# Appendix. One- versus three-photon interference and the phase lag

## A.1 Premises and conventions

A molecule with field-free Hamiltonian $H_M$ starts in a bound eigenstate $|g\rangle$ of energy $E_g$. In the dipole approximation it interacts with a fundamental and its third harmonic, both linearly polarized along the same axis:

$$H=H_M-d\,\mathcal E(t),\qquad \mathcal E(t)=\mathcal E_1e^{\eta t}\cos(\omega t+\phi_1)+\mathcal E_3e^{3\eta t}\cos(3\omega t+\phi_3).\tag{A1}$$

Here $d$ is the dipole component along that axis, the amplitudes $\mathcal E_1,\mathcal E_3$ are positive, and the limit $\eta\to0^+$ switches the fields on adiabatically. Subscripts on fields and phases label the harmonic. Superscripts on molecular quantities count the photons absorbed. Three premises are used.

1. The fields are weak. We count $\mathcal E_1$ as of order $\lambda$ and $\mathcal E_3$ as of order $\lambda^3$, and keep amplitudes through order $\lambda^3$.
2. The intermediate energies $E_g+\hbar\omega$ and $E_g+2\hbar\omega$ are not discrete eigenvalues of $H_M$.
3. The final energy $E=E_g+3\hbar\omega$ lies in the continuum of $H_M$, and the transition matrix elements are finite and continuous there.

The continuum is described by scattering states $|E,q,n^-\rangle$ with incoming-wave boundary conditions, normalized to a delta function in energy. The index $q$ labels the product channel, and $n$ collects the product quantum numbers that are not resolved. The resolvent is $G(E)=(E+i0-H_M)^{-1}$.

## A.2 The two excitation amplitudes

Write the Schrödinger equation as

$$(i\hbar\,\partial_t-H_M)|\psi\rangle=-d\,\mathcal E(t)|\psi\rangle$$

and iterate from $|g\rangle e^{-iE_gt/\hbar}$. Suppose the right side contains a fixed vector multiplied by $\exp[-i(E_g+m\hbar\omega)t/\hbar+p\eta t]$, where $m$ is the net number of quanta absorbed and $p$ is the order in $\lambda$. Substitution shows that the response vanishing at $t\to-\infty$ is that same term acted on by $(E_g+m\hbar\omega+ip\hbar\eta-H_M)^{-1}$.

Each absorption from the fundamental therefore contributes $-\tfrac12\mathcal E_1e^{-i\phi_1}d$ followed by a resolvent. Absorption from the harmonic contributes $-\tfrac12\mathcal E_3e^{-i\phi_3}d$ followed by a resolvent.

Products of energy $E$ belong to $m=3$. Through order $\lambda^3$ two sequences reach this value: one absorption at $3\omega$, or three absorptions at $\omega$. Both carry an odd number of minus signs. Their sum is

$$|\psi_{m=3}\rangle=e^{-iEt/\hbar+3\eta t}\,(E+3i\hbar\eta-H_M)^{-1}|S\rangle,$$

where, for $\eta\to0^+$,

$$|S\rangle=-\frac{\mathcal E_3}{2}e^{-i\phi_3}|S^{(1)}\rangle-\Big(\frac{\mathcal E_1}{2}\Big)^3e^{-3i\phi_1}|S^{(3)}\rangle,\tag{A2}$$

$$|S^{(1)}\rangle=d\,|g\rangle,\qquad |S^{(3)}\rangle=d\,G(E_g+2\hbar\omega)\,d\,G(E_g+\hbar\omega)\,d\,|g\rangle .$$

The population that this component places in channel $q$ is

$$N_q(t)=\sum_n\int dE'\,\frac{e^{6\eta t}\,|\langle E',q,n^-|S\rangle|^2}{(E-E')^2+9\hbar^2\eta^2}.$$

We define the yield $P_q$ as the rate $dN_q/dt$ in the limit $\eta\to0^+$. Differentiation produces the Lorentzian $6\eta/[(E-E')^2+9\hbar^2\eta^2]$. Its area is $2\pi/\hbar$ and its width goes to zero, so by premise 3

$$P_q=\frac{2\pi}{\hbar}\sum_n|\langle E,q,n^-|S\rangle|^2.\tag{A3}$$

## A.3 The interference law

Introduce the molecular amplitudes $D^{(\nu)}_{qn}=\langle E,q,n^-|S^{(\nu)}\rangle$ for $\nu=1,3$. Inserting (A2) in (A3) gives two direct terms,

$$P^{(1)}_q=\frac{2\pi}{\hbar}\Big(\frac{\mathcal E_3}{2}\Big)^2\sum_n|D^{(1)}_{qn}|^2,\qquad P^{(3)}_q=\frac{2\pi}{\hbar}\Big(\frac{\mathcal E_1}{2}\Big)^6\sum_n|D^{(3)}_{qn}|^2,\tag{A4}$$

and a cross term $2\,\mathrm{Re}\,[P^{(13)}_qe^{i(\phi_3-3\phi_1)}]$, with

$$P^{(13)}_q=\frac{2\pi}{\hbar}\,\frac{\mathcal E_3}{2}\Big(\frac{\mathcal E_1}{2}\Big)^3\sum_nD^{(1)*}_{qn}D^{(3)}_{qn}\equiv|P^{(13)}_q|\,e^{i\delta_q}.\tag{A5}$$

Their sum is the Brumer–Shapiro formula

$$\boxed{P_q=P^{(1)}_q+P^{(3)}_q+2|P^{(13)}_q|\cos(\Phi+\delta_q),\qquad\Phi=\phi_3-3\phi_1.}\tag{A6}$$

A shift $\tau$ of the time origin adds $\omega\tau$ to $\phi_1$ and $3\omega\tau$ to $\phi_3$, leaving $\Phi$ unchanged. The channel phase $\delta_q$ is independent of the field amplitudes and phases, because these enter (A5) through a positive factor. The yield peaks at $\Phi=-\delta_q$.

## A.4 Modulation depth

Let both direct terms be nonzero and put $B_q=P^{(1)}_q+P^{(3)}_q$. The modulation depth, taken over a period of $\Phi$, is

$$M_q=\frac{P_q^{\max}-P_q^{\min}}{P_q^{\max}+P_q^{\min}}=\frac{2|P^{(13)}_q|}{B_q}=\kappa_q\,\frac{2r_q}{1+r_q^2},\tag{A7}$$

where

$$r_q=\sqrt{P^{(3)}_q/P^{(1)}_q},\qquad\kappa_q=\frac{|P^{(13)}_q|}{\sqrt{P^{(1)}_qP^{(3)}_q}}.$$

The field amplitudes cancel from $\kappa_q$, whereas $r_q\propto\mathcal E_1^3/\mathcal E_3$ is adjustable. The Cauchy–Schwarz inequality for the sum over $n$ gives $\kappa_q\le1$. Equality holds when $D^{(3)}_{qn}/D^{(1)}_{qn}$ is the same for all $n$, and in particular when the channel contains a single continuum.

Since $1-2r/(1+r^2)=(1-r)^2/(1+r^2)$, the depth is greatest at $r_q=1$, that is, at $P^{(1)}_q=P^{(3)}_q$. Its value there is $\kappa_q$.

## A.5 Branching ratio and phase lag

For two channels $q$ and $q'$, abbreviate $M=M_q$ and $M'=M_{q'}$, and define the phase lag $\Lambda=\delta_q-\delta_{q'}$, reduced to $(-\pi,\pi]$. By (A6) the branching ratio is

$$\frac{P_q}{P_{q'}}=\frac{B_q}{B_{q'}}\,y(\Phi),\qquad y=\frac{1+M\cos(\Phi+\delta_q)}{1+M'\cos(\Phi+\delta_{q'})}.\tag{A8}$$

Take $0<M,M'<1$. The quotient rule shows that $y$ is stationary where

$$M'\sin(\Phi+\delta_{q'})-M\sin(\Phi+\delta_q)=MM'\sin\Lambda.\tag{A9}$$

To find the extreme values, clear the denominator in (A8):

$$y-1=\mathrm{Re}\big[(Me^{i\delta_q}-yM'e^{i\delta_{q'}})\,e^{i\Phi}\big].$$

A real $\Phi$ solves this equation when $|y-1|\le|Me^{i\delta_q}-yM'e^{i\delta_{q'}}|$. The limits of the range follow from equality, which on squaring reads

$$(1-M'^2)\,y^2-2(1-MM'\cos\Lambda)\,y+(1-M^2)=0.$$

The roots are

$$y_{\max,\min}=\sqrt{\frac{1-M^2}{1-M'^2}}\,\Big(C\pm\sqrt{C^2-1}\Big),\qquad C=\frac{1-MM'\cos\Lambda}{\sqrt{(1-M^2)(1-M'^2)}}.\tag{A10}$$

The phase thus tunes the branching ratio over a factor

$$K=\frac{y_{\max}}{y_{\min}}=\Big(C+\sqrt{C^2-1}\Big)^2.\tag{A11}$$

At fixed depths $C$ increases with $|\Lambda|$. At zero lag,

$$C^2-1=\frac{(M-M')^2}{(1-M^2)(1-M'^2)}.$$

Hence $K\ge1$, and $K=1$ requires both $\Lambda=0$ and $M=M'$. Phase control of branching therefore has two sources, a lag and a difference of depths. For equal depths $C=1+2M^2\sin^2(\Lambda/2)/(1-M^2)$, and the whole effect comes from the lag.

## A.6 Excitation through bound levels

Now let the states near $E$ consist of bound levels $|j\rangle$ of energy $E_j$ and mutually uncoupled continua $|E',c\rangle$, with $c=(q,n)$. Two further premises are added.

4. The levels are coupled to the continua by an operator $V$, whose elements $V_{jc}$ are real and independent of energy over a band centred on $E$.
5. The excitation is bound–bound: $|S^{(\nu)}\rangle$ has components $s^{(\nu)}_j$ on the levels and none on the continua $|E',c\rangle$.

The Lippmann–Schwinger equation gives $\langle E,c^-|=\langle E,c|+\langle E,c|VG(E)$. By premise 5 the first term does not contribute to $D^{(\nu)}_c$, so

$$D^{(\nu)}_c=\sum_jV_{jc}\,\chi_j,\qquad|\chi\rangle=G(E)|S^{(\nu)}\rangle.\tag{A12}$$

Projecting $(E+i0-H_M)|\chi\rangle=|S^{(\nu)}\rangle$ on the levels and on the continua yields

$$(E-E_j)\chi_j-\sum_c\int dE'\,V_{jc}\,\chi_c(E')=s^{(\nu)}_j,\qquad(E+i0-E')\chi_c(E')=\sum_lV_{lc}\,\chi_l .$$

Insert the second relation in the first. The principal part of $\int dE'/(E+i0-E')$ vanishes over the symmetric band, leaving $-i\pi$. Therefore

$$\sum_l\Big[(E-E_j)\delta_{jl}+\frac i2\Gamma_{jl}\Big]\chi_l=s^{(\nu)}_j,\qquad\Gamma_{jl}=2\pi\sum_cV_{jc}V_{lc}.\tag{A13}$$

### One isolated resonance

Let a single level $a$ feed all channels, with partial widths $\Gamma_q=2\pi\sum_nV_{a,qn}^2$ and total width $\Gamma=\sum_q\Gamma_q$. Equations (A12) and (A13) give

$$D^{(\nu)}_{qn}=\frac{V_{a,qn}\,s^{(\nu)}_a}{E-E_a+i\Gamma/2}.$$

This is a factor belonging to the product state times a factor belonging to the excitation path. The yield becomes

$$P_q=\frac{\Gamma_q}{\hbar}\,\frac{\big|\tfrac12\mathcal E_3e^{-i\phi_3}s^{(1)}_a+\tfrac18\mathcal E_1^3e^{-3i\phi_1}s^{(3)}_a\big|^2}{(E-E_a)^2+\Gamma^2/4}.\tag{A14}$$

Every channel then has the same depth and the same phase $\delta_q=\arg(s^{(1)*}_as^{(3)}_a)$. The yields are still modulated, but the lag vanishes and the modulation cancels from the ratio: wherever the yields are nonzero,

$$\frac{P_q}{P_{q'}}=\frac{\Gamma_q}{\Gamma_{q'}}.$$

### Two resonances

Take two levels $a,b$ and two channels $q=\pm$, each with one continuum. Choose $V_{a\pm}=\sqrt{\Gamma/4\pi}$ and $V_{b\pm}=\pm\sqrt{\Gamma/4\pi}$, so that $\Gamma_{jl}=\Gamma\delta_{jl}$ and (A13) is diagonal. Let $s^{(\nu)}_a$ be positive and the ratios $\rho_\nu=s^{(\nu)}_b/s^{(\nu)}_a$ real. With $z_j=E-E_j+i\Gamma/2$ and $\zeta=z_a/z_b$,

$$D^{(\nu)}_\pm=\sqrt{\frac{\Gamma}{4\pi}}\,\frac{s^{(\nu)}_a}{z_a}\,(1\pm\rho_\nu\zeta),\qquad\delta_\pm=\arg\big[(1\pm\rho_1\zeta^*)(1\pm\rho_3\zeta)\big].\tag{A15}$$

The imaginary part of the square bracket is

$$\pm(\rho_3-\rho_1)\,\mathrm{Im}\,\zeta=\pm(\rho_3-\rho_1)\,\frac{\Gamma\,(E_a-E_b)}{2|z_b|^2}.$$

If the levels are nondegenerate and $\rho_1\ne\rho_3$, the two brackets lie on opposite sides of the real axis, and the lag is nonzero. If $\rho_1=\rho_3$, both paths prepare the same superposition of levels. The amplitudes then factorize as for one resonance, and the ratio is independent of $\Phi$.

## A.7 Numerical illustration: a model of HCl Rydberg excitation

We apply (A15) to a model of two HCl Rydberg levels that decay into two fragment channels. All molecular parameters are assumed, so the results belong to the model and are not properties of the real molecule.

Level $a$ is assumed to lie 10 eV above the ground state and level $b$ a further 1 meV higher, each with an assumed width $\Gamma$ of 1 meV. The assumed transition elements, with D denoting the debye, are $s^{(1)}_a$ = 0.1 D and $s^{(3)}_a$ = 1 D³/eV², with ratios $\rho_1$ = 0.5 and $\rho_3$ = −1.

The fields are tuned to $E=E_a$, which sets the fundamental wavelength at 372 nm. Their intensities, $I=\tfrac12\varepsilon_0c\,\mathcal E^2$ with $c$ here the speed of light, are $I_1$ = 10¹⁰ W/cm² and $I_3$ = 20 W/cm². Equations (A4), (A5), (A7) and (A15) give the following values.

| Quantity | Channel $+$ | Channel $-$ |
|---|---|---|
| $P^{(1)}_q$ (s⁻¹) | 620 | 422 |
| $P^{(3)}_q$ (s⁻¹) | 1320 | 2650 |
| $\lvert P^{(13)}_q\rvert$ (s⁻¹) | 906 | 1060 |
| Depth $M_q$ | 0.932 | 0.689 |
| Phase $\delta_q$ (degrees) | 36.9 | -31.0 |

Each channel has $\kappa_q=1$ and is fully modulated when the harmonic intensity is multiplied by $P^{(3)}_q/P^{(1)}_q$. This balance occurs at 42.7 W/cm² for channel $+$ and at 125 W/cm² for channel $-$.

At the intensities of the table the lag is $\Lambda=\delta_+-\delta_-$ = 67.8°. By (A8)–(A10), the ratio $P_+/P_-$ runs from 0.0564 at $\Phi$ = 140° to 1.77 at $\Phi$ = 240°, a factor $K$ = 31.4. The same two depths with zero lag would give $K$ = 5.26 by (A11).

When level $b$ is removed, (A14) applies. Both yields then oscillate in phase with a depth of 0.843, and $P_+/P_-=1$ at every value of $\Phi$.

A deep dip in the two-resonance branching ratio lies close to $\Phi$ = 143°, where the yield of channel $+$ is smallest. The figure shows $P_+/P_-$ from (A8) over one period of $\Phi$ at the intensities of the table, together with the zero-lag curve obtained by setting $\delta_-=\delta_+$ at unchanged $B_q$ and $M_q$, and the constant ratio of the isolated resonance. The difference of depths alone tunes the ratio by a factor of 5.26 and leaves channel $-$ dominant throughout, whereas with the lag the factor grows to 31.4 and the phase can favour either channel.

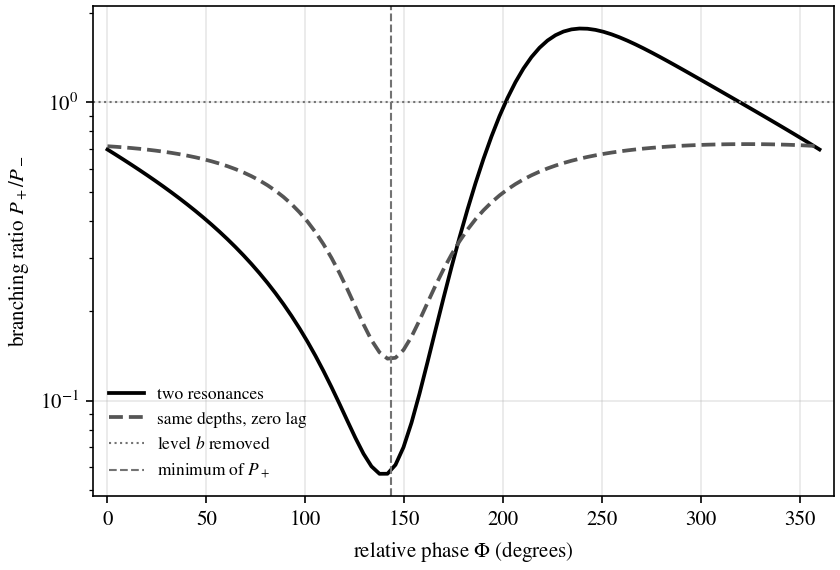

